# Biexcitons are bound at every mass ratio

## Comments on the statement

**At "two holes and two electrons".** Particles 1 and 2 have charge $+e$ and mass $M$; particles 3 and 4 have charge $-e$ and mass $m$. They move nonrelativistically in three dimensions, with finite isotropic masses and spin-independent pair energies $\pm\kappa/r$, where $\kappa=e^2/(4\pi\varepsilon_0\varepsilon)$. With $\mu=Mm/(M+m)$, measure lengths in $\hbar^2/(\mu\kappa)$ and energies in $E_*=\mu\kappa^2/\hbar^2$. Define

$$\lambda=\frac{M-m}{M+m},\qquad \frac{\mu}{M}=\frac{1-\lambda}{2},\qquad \frac{\mu}{m}=\frac{1+\lambda}{2},$$

so that $-1<\lambda<1$ covers every mass ratio. With $\mathbf p_j=-i\nabla_j$,

$$H(\lambda)=H_0+\lambda W,\qquad H_0=\tfrac14\sum_{j=1}^4p_j^2+V,\qquad W=\tfrac14\left(p_3^2+p_4^2-p_1^2-p_2^2\right),$$

$$V=\frac1{r_{12}}+\frac1{r_{34}}-\frac1{r_{13}}-\frac1{r_{14}}-\frac1{r_{23}}-\frac1{r_{24}}.$$

$H_0$ describes four particles of mass $2\mu$, whose inverse is the mean of $1/M$ and $1/m$. It is the positronium molecule Ps₂ with all energies multiplied by $2\mu/(m_e\varepsilon^2)$.

**At "remove the centre of mass".** The centre of mass depends on $\lambda$, but the condition of zero total momentum does not. We therefore work with functions of three relative position vectors, one Hilbert space for all $\lambda$, and call the bottom of the spectrum $E(\lambda)$. Substituting $\mathbf p_4=-\mathbf p_1-\mathbf p_2-\mathbf p_3$ gives

$$W=\tfrac12(\mathbf p_1+\mathbf p_3)\cdot(\mathbf p_2+\mathbf p_3).$$

In momentum space this multiplies by a nonconstant polynomial, whose level sets have measure zero. Hence **$W$ has no normalisable eigenfunction**.

**At "charge conjugation".** Reversing all charges leaves $V$ unchanged. Relabelling so that 1 and 2 are again positive turns this into the permutation $C$: $1\leftrightarrow3$, $2\leftrightarrow4$. It is unitary, $C^2=1$, and

$$CH_0C=H_0,\qquad CWC=-W,\qquad CH(\lambda)C=H(-\lambda).\tag{1}$$

**At "the threshold is unchanged".** The internal kinetic energy of one neutral atom, or exciton, is $\left[\tfrac14(1-\lambda)+\tfrac14(1+\lambda)\right]p^2=p^2/2$. Its ground energy is $-1/2$, so two separated atoms have energy $-1$ for every $\lambda$. The binding energy relative to that of the two atoms is $B(\lambda)=-1-E(\lambda)$. The result to be proved is

$$E(\lambda)<E(0)<-1\qquad\text{for }0<|\lambda|<1.\tag{2}$$

Thus $B$ is positive at every mass ratio and least at $M=m$.

## Comments on two shared inputs

**At "below two atoms, hence bound".** Other break-up channels must be excluded. By the Hunziker–van Winter–Zhislin theorem for Coulomb systems, the continuum starts at the lowest energy $\Sigma$ of two separated clusters. The candidates are two atoms ($-1$), two like-charged pairs ($0$), and a three-body ion with a free particle.

Suppose $E(\lambda)<-1$. If $\Sigma=-1$, then $E<\Sigma$ at once. Otherwise $\Sigma<-1$ is the energy of an ion, which is bound because it lies below its own threshold $-1/2$. Put the fourth particle in a spherical wave packet of radius $L$ about that ion. The kinetic cost is proportional to $L^{-2}$. The net charges are opposite, so the potential energy is negative and proportional to $L^{-1}$ as $L\to\infty$. A large $L$ gives $E<\Sigma$ again.

Therefore **$E(\lambda)<-1$ implies that $E(\lambda)$ is an isolated eigenvalue**. By the Perron–Frobenius theorem for Schrödinger operators, this lowest eigenvalue is nondegenerate and has a positive eigenfunction. That function is consequently symmetric under $1\leftrightarrow2$ and under $3\leftrightarrow4$. For spin-1/2 particles, a spin singlet for each identical pair satisfies the Pauli principle.

**At "Ps₂ is bound".** Take the Hylleraas–Ore function $\Psi=\phi+\bar\phi$, with

$$\phi=e^{-ar_{13}-br_{23}-br_{14}-ar_{24}},\qquad a=\tfrac12(1+\beta),\quad b=\tfrac12(1-\beta),\quad 0<\beta<1,$$

and $\bar\phi$ obtained by interchanging $a$ and $b$. Each term is invariant under $C$ and under the permutation $D$: $1\leftrightarrow2$, $3\leftrightarrow4$. All four particles thus have the same $\langle p_j^2\rangle$, and the two repulsions are equal. Since $1\leftrightarrow2$ interchanges the terms, we need one direct element ($\phi$ with $\phi$) and one cross element ($\phi$ with $\bar\phi$) per operator.

At fixed $R=r_{12}$, the integrals over particles 3 and 4 factorise. The coordinates $\xi=(r_{13}+r_{23})/R$ and $\eta=(r_{13}-r_{23})/R$ give

$$Y=\int\frac{e^{-\sigma r_{13}-\tau r_{23}}}{r_{13}r_{23}}\,d^3r_3=\pi R\int_1^\infty\! d\xi\int_{-1}^1\! d\eta\;e^{-R[(\sigma+\tau)\xi+(\sigma-\tau)\eta]/2}=\frac{4\pi\left(e^{-\tau R}-e^{-\sigma R}\right)}{(\sigma^2-\tau^2)R}.$$

Each of $-\partial_\sigma$ and $-\partial_\tau$ removes one denominator, so $S=\partial_\sigma\partial_\tau Y$ is the overlap integral. Write $\mathcal I[f]=(2\pi^2)^{-1}\int_0^\infty fR^2\,dR$, which drops a common factor $8\pi^3$. The norm, total attraction and total repulsion are

$$n=\mathcal I[S^2],\qquad A=-2\,\mathcal I[S(\partial_\sigma+\partial_\tau)Y],\qquad U=2\,\mathcal I[S^2/R].$$

Direct elements have $\sigma=1+\beta$, $\tau=1-\beta$. Cross elements are the limit $\sigma=\tau=1$.

For the kinetic energy $t$, which equals the element of $p_3^2$, put $f=e^{-ar_{13}-br_{23}}$, $g=e^{-br_{13}-ar_{23}}$ and $s=\beta^2$. The identities $\int\nabla^2(f^2)=\int\nabla^2(fg)=0$ eliminate the angle between the two distance vectors:

$$\int|\nabla f|^2=\int\left(\frac a{r_{13}}+\frac b{r_{23}}\right)f^2,\qquad \int\nabla f\cdot\nabla g=\int\left[\frac{1+s}{2}\left(\frac1{r_{13}}+\frac1{r_{23}}\right)-s\right]fg.$$

The direct element is therefore $-\tfrac12\mathcal I[S(\sigma\partial_\tau+\tau\partial_\sigma)Y]$. The cross element is $(1+s)A/4-sn$, with the cross values of $A$ and $n$. Integration over $R$ yields:

| | Direct | Cross |
|---|---|---|
| $n$ | $\dfrac{33-22s+5s^2}{16(1-s)^3}$ | $\dfrac{33}{16}$ |
| $t$ | $\dfrac{21-6s+s^2}{16(1-s)^3}$ | $\dfrac{21}{16}-\dfrac{3s}{4}$ |
| $A$ | $\dfrac{21-18s+5s^2}{4(1-s)^3}$ | $\dfrac{21}{4}$ |
| $U$ | $\dfrac{1}{(1-s)^2}\left[1-\dfrac{5s}{8}+\dfrac{7}{8s}-\dfrac{1}{4s^2}-\dfrac{(1-s)^4}{4s^3}\ln(1-s)\right]$ | $\dfrac{25}{12}$ |

Choose $s=1/2$ and add the two columns. The sums are $n=$ 13.6875, $t=$ 10.0625 and $v=A-U=$ 23.5701. Multiplying all exponents by $z$ changes the mean energy to $(z^2t-zv)/n$, with its minimum at $z=v/(2t)$. Hence

$$E(0)\le E_\Psi=-\frac{v^2}{4nt}.\tag{3}$$

The value is $E_\Psi=$ −1.0084, below $-1$. This proves the second inequality of (2).

## First derivation: a trial function of definite parity

**At "use the symmetric ground state".** By (3), $H_0$ has a normalised eigenfunction $\psi_0$ with energy $E(0)$. Since $C$ commutes with $H_0$, we can choose $C\psi_0=\pm\psi_0$. The mean of $W$ is finite, because $|W|\le\tfrac14\sum_jp_j^2$. For either sign, (1) gives

$$\langle\psi_0|W|\psi_0\rangle=\langle C\psi_0|W|C\psi_0\rangle=-\langle\psi_0|W|\psi_0\rangle=0.$$

**At "the odd part lowers the energy".** Use $\psi_0$ unchanged as a trial function for $H(\lambda)$. The Rayleigh–Ritz principle gives

$$E(\lambda)\le\langle\psi_0|H_0|\psi_0\rangle+\lambda\langle\psi_0|W|\psi_0\rangle=E(0)<-1.$$

No expansion in $\lambda$ was made, so this holds throughout $|\lambda|<1$. The first shared input makes $E(\lambda)$ a bound level.

**At "least at equal masses".** Suppose $E(\lambda)=E(0)$ for some $\lambda\ne0$. Then $\psi_0$ minimises the mean of $H(\lambda)$ and is an eigenfunction of it. Subtracting the two eigenvalue equations leaves $\lambda W\psi_0=0$, which is impossible because $W$ has no normalisable eigenfunction. This completes (2).

## Second derivation: following the level by perturbation theory

**At "differentiate the eigenvalue".** For $|\lambda|<1$ the kinetic energy is a positive definite quadratic form in the momenta. The operators $H(\lambda)$ share one domain and form an analytic family. By the Kato–Rellich theorem, an isolated nondegenerate eigenvalue and its eigenfunction are then analytic in $\lambda$. By (3), this applies on an interval around zero on which $E<-1$.

Take the eigenfunction $\psi$ real and normalised, so that $\langle\psi|\psi'\rangle=0$, where primes denote $d/d\lambda$. Differentiating $(H-E)\psi=0$ gives

$$(H-E)\psi'=(E'-W)\psi.$$

Projection on $\psi$ and on its orthogonal complement yields

$$E'=\langle\psi|W|\psi\rangle,\qquad \psi'=-GW\psi.$$

Here $G$ is the inverse of $H-E$ on the complement and is zero on $\psi$. One more derivative gives

$$E''=2\langle\psi'|W|\psi\rangle=-2\langle W\psi|G|W\psi\rangle.\tag{4}$$

**At "second order is negative".** The operator $G$ includes the continuum. It is bounded because $E$ is isolated, and positive on the complement because $E$ is the lowest level. A zero in (4) would require $W\psi$ to be proportional to $\psi$, which has been excluded. Thus $E''<0$ at every point of the interval.

**At "first order vanishes".** By (1), $H(\lambda)$ and $H(-\lambda)$ have the same spectrum. So $E$ is even and $E'(0)=0$. Integrating twice, for $\lambda>0$,

$$E'(\lambda)=\int_0^\lambda E''(u)\,du<0,\qquad E(\lambda)-E(0)=\int_0^\lambda(\lambda-u)E''(u)\,du<0.\tag{5}$$

**At "for every mass ratio".** Suppose the largest interval around zero with $E<-1$ ended at some $\lambda_1<1$. The bottom of the spectrum is continuous in $\lambda$, because the resolvent of the family is continuous in norm. Equation (5) then gives $E(\lambda_1)\le E(0)<-1$. By continuity the interval extends beyond $\lambda_1$, a contradiction. It therefore covers $|\lambda|<1$, and (2) follows.

## What each route assumes

**At "both routes".** Both use the linearity of $H$ in $\lambda$, the symmetry (1), the two shared inputs and a two-atom threshold independent of $\lambda$. They are independent in the passage from equal to unequal masses.

**At "the first route".** It needs the Rayleigh–Ritz principle and one state of definite parity at $\lambda=0$. Its energy inequality uses neither nondegeneracy nor differentiability. It compares each mass ratio with $M=m$, but does not order two unequal ratios.

**At "the second route".** It needs analyticity and an isolated, nondegenerate lowest level along the whole path, which the continuation step secures. It uses no trial function to compare mass ratios. It also yields more: by (5), $B$ increases strictly with $|\lambda|$.

**At "the argument fails for $(M^+,m^+,M^-,m^-)$".** Number the particles in that order. The Hamiltonian is $H_0+\lambda\widetilde W$, with

$$\widetilde W=\tfrac14\left(p_2^2+p_4^2-p_1^2-p_3^2\right).$$

This term is even under $C$ but odd under $D$, which commutes with $H_0$. The first derivation, with $D$ in place of $C$, still gives $\widetilde E(\lambda)\le E(0)$. However, the atoms $M^+M^-$ and $m^+m^-$ can now form, with reduced masses $\mu/(1-\lambda)$ and $\mu/(1+\lambda)$. The two-atom threshold drops to

$$\widetilde E_{\rm th}=-\frac1{2(1-\lambda)}-\frac1{2(1+\lambda)}=-\frac1{1-\lambda^2}.$$

The ion channels are handled as before, so the inequality proves binding when $E(0)<\widetilde E_{\rm th}$. With (3), this is assured for $\lambda^2<1+1/E_\Psi$, that is, for a ratio of heavier to lighter mass below 1.20.

No improvement of (3) extends this argument to all ratios. Drop the repulsions from $H_0$ and divide the rest into four terms $(p_i^2+p_j^2)/8-1/r_{ij}$, one for each attracting pair. Each is hydrogen-like with reduced mass 2 and is bounded below by $-1$, so $E(0)\ge-4$. For $\lambda^2\ge3/4$, a ratio of 13.9 or more, the threshold lies at or below $E(0)$. There the inequality decides nothing about binding.

The drop of the two-atom threshold, $-1-\widetilde E_{\rm th}=\lambda^2/(1-\lambda^2)$, is plotted against $M/m$ together with the two bounds on $B(0)$, from (3) and from $E(0)\ge-4$. The inequality proves binding where the drop is smaller than $B(0)$, which is assured until the curve meets the lower bound, 0.00840 $E_*$, at a ratio of 1.20. The curve reaches the upper bound, $3E_*$, at a ratio of 13.9, so no better estimate of $E(0)$ could carry the argument past that point.

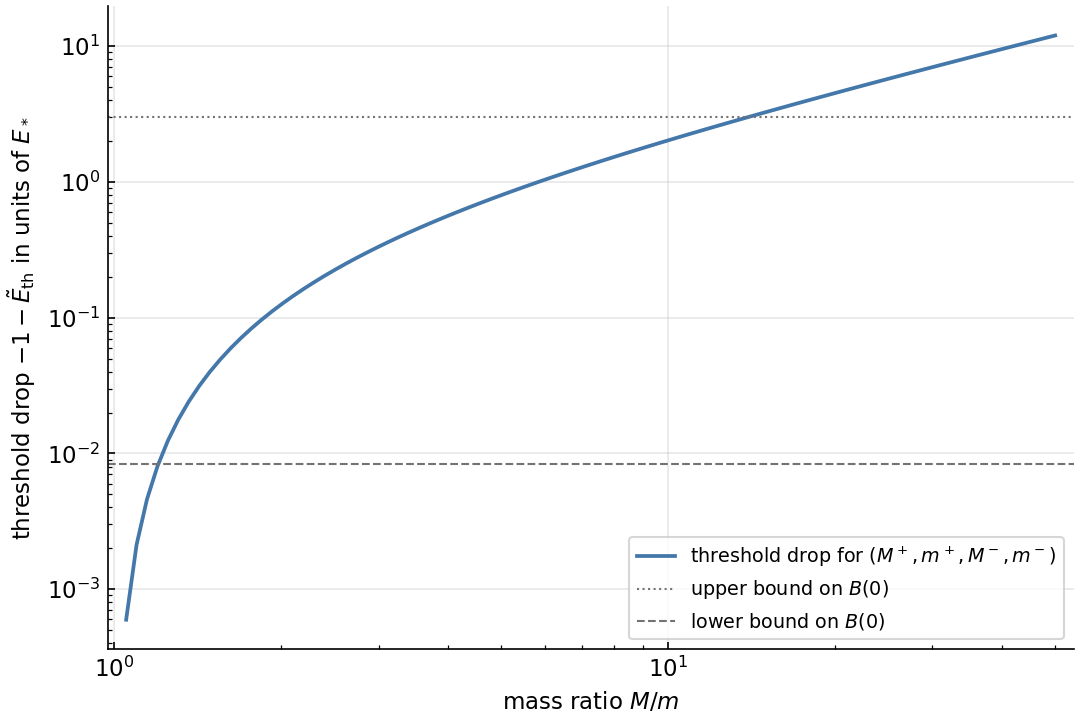

## Comments on two model systems

**At "a biexciton".** Equations (2) and (3) give $B>-1-E_\Psi=$ 0.00840 at every mass ratio. Take a model semiconductor with assumed values $M=$ 0.5 $m_e$, $m=$ 0.1 $m_e$ and $\varepsilon=$ 10. Then $\lambda=$ 0.667 and $E_*=$ 22.7 meV. Separating the model's biexciton into two excitons costs more than 0.190 meV.

**At "the muonium molecule".** Model Mu₂ by stable point charges with $\varepsilon=1$, $m=m_e$ and an assumed muon mass $M=$ 207 $m_e$. Then $\lambda=$ 0.9904 and $E_*=$ 27.1 eV, and separation into two muonium atoms costs more than 0.227 eV. With the same masses arranged as $(M^+,m^+,M^-,m^-)$, the threshold is −52.3 $E_*$. This lies below $-4E_*$, so the argument that binds the model Mu₂ gives no conclusion for that arrangement.